# A 2s electron pushed outward

Replace the inner part of carbon's 2s orbital by a nodeless form, $u=r\,e^{c_0+c_2r^2+\dots}$, joined smoothly at $r_c=1.5$ bohr to the orbital from a spin-unpolarized density-functional calculation. Now raise $c_2$, readjusting the other coefficients to keep the join smooth, and follow the electron from A to C.

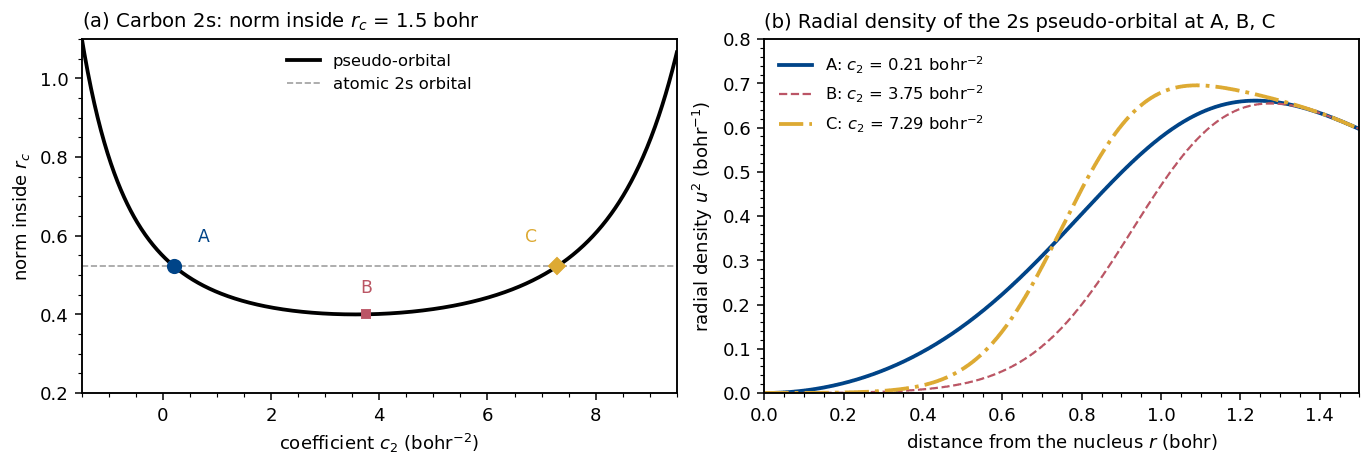

From A to B, the density in panel (b) drains from the inner region. The part beyond $r_c$ is held fixed, so nothing reappears there: panel (a) shows the norm falling from 0.52 to 0.40. At B, about 0.12 of an electron is simply missing, and a distant charge would notice.

By C the full norm is back, but not in its old place. Find where the yellow curve crosses the blue one. The area between them to the left of that radius is the charge removed from the centre; the equal area to the right is where it now sits.

What holds it out? Solving the radial equation backwards for the potential gives $V(0)=\varepsilon+3c_2$ in hartree atomic units, with $\varepsilon=-0.50$. At $r_c$ both potentials equal $-0.88$ hartree. The centre stands 1 hartree above that level at A, but 22 hartree above it at C. Conserving the norm permits both orbitals; smoothness favours A.